A silicon quantum well between SiGe barriers contains a slight Ge oscillation, with a fraction $0.006\,[1-\cos(2\pi j/p)]$ on atomic plane $j=0,1,\dots,47$. It couples the two conduction-band valleys. In envelope theory, for a chain with one orbital per plane, the coupling is

$$\Delta_v=\sum_j F_j^2V_j\,e^{-2i\phi_0 j},$$

where $F_j$ is the normalised envelope, $V_j$ the potential and $\phi_0$ the valley phase per plane. The valleys split by $2|\Delta_v|$. The figure builds up the resonant part of $2\Delta_v$ for four periods $p$, one bead per plane added, with the envelope held fixed.

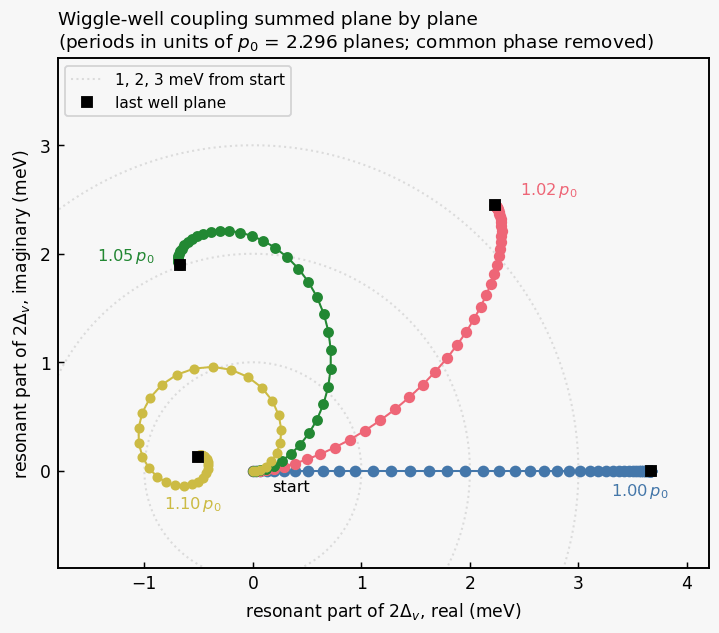

**Exercise**

A grower has made the period 10 % too long, $p=1.10\,p_0$, and can't change it. The mean Ge fraction must stay at 0.006 throughout the well. Work with the resonant part only.

1. The oscillation may be ended early, leaving a constant Ge fraction in the remaining planes. After how many planes should it end to give the largest splitting, and what is gained over the full oscillation?
2. Instead of ending there, the oscillation continues with the sign of its cosine reversed. What is the splitting now?
3. Would either measure be worthwhile at $1.02\,p_0$?

**Solution**

**What sets the path.** Each plane contributes an arrow. Its length is proportional to $F_j^2$; its direction turns from one plane to the next by the phase mismatch

$$\delta=\frac{2\pi}{p_0}\left(1-\frac{p_0}{p}\right)=\frac{2\pi}{2.296}\left(1-\frac{1}{1.10}\right)\approx0.249\ \text{rad}.$$

The period therefore controls the bending, and the envelope controls the bead spacing. The splitting after any number of planes is the straight-line distance from the start.

**1. Ending early.** We need the yellow bead farthest from the start. The first beads overlap, so use the phase to number them. Arrow $j$ points at angle $j\delta$, and the path climbs while $j\delta<\pi$, that is, up to $j=12$. The top bead of the loop is thus the sum of 13 planes. Counting onward along the path, the farthest bead is four further on, near $(-0.95,\,0.67)$ meV: **about 17 planes**.

Its distance is $\sqrt{0.95^2+0.67^2}\approx1.2$ meV. The black square, near $(-0.5,\,0.1)$ meV, is only about 0.5 meV from the start. Removing the oscillation from the last 31 planes more than doubles the splitting.

With equal arrows the path would be a circle, and the best stopping point would come after half a turn, at $\pi/\delta\approx13$ planes. Here the envelope is small at the first interface, so the early arrows are short and count for little. The optimum moves deeper into the well.

**2. Reversing the cosine.** Call the stopping point $P$ and the original end point $E$. The remaining planes contribute $E-P$. Reversing the cosine reverses this vector, so the new end point is

$$P-(E-P)=2P-E\approx(-1.4,\;1.24)\ \text{meV},$$

at a distance of **about 1.9 meV**. This is more than three times the splitting of the uninterrupted oscillation, with the same period and mean Ge content. It is the principle of quasi-phase-matching in nonlinear optics: when the contributions begin to work against the sum, change their sign.

The abrupt reversal also leaves a non-resonant term, which the figure omits. It is about two local bead spacings, or 0.3 meV, too little to undo the gain. The one-orbital chain also lacks the Bloch-function factor that lowers all these couplings in fuller models, so the ratios are more trustworthy than the absolute splittings.

**3. At $1.02\,p_0$.** No. The salmon path bends, but it moves away from the start until the beads crowd together at its end. By the time the arrows turn across the line to the start, the envelope has almost vanished. Ending early gains practically nothing, and a reversal midway would turn useful contributions against the sum.

The tolerance to a wrong period is therefore set by the mismatch accumulated *under the envelope*, rather than across the whole grown well.

Run time: a run of the calculation behind this needed 0.05 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
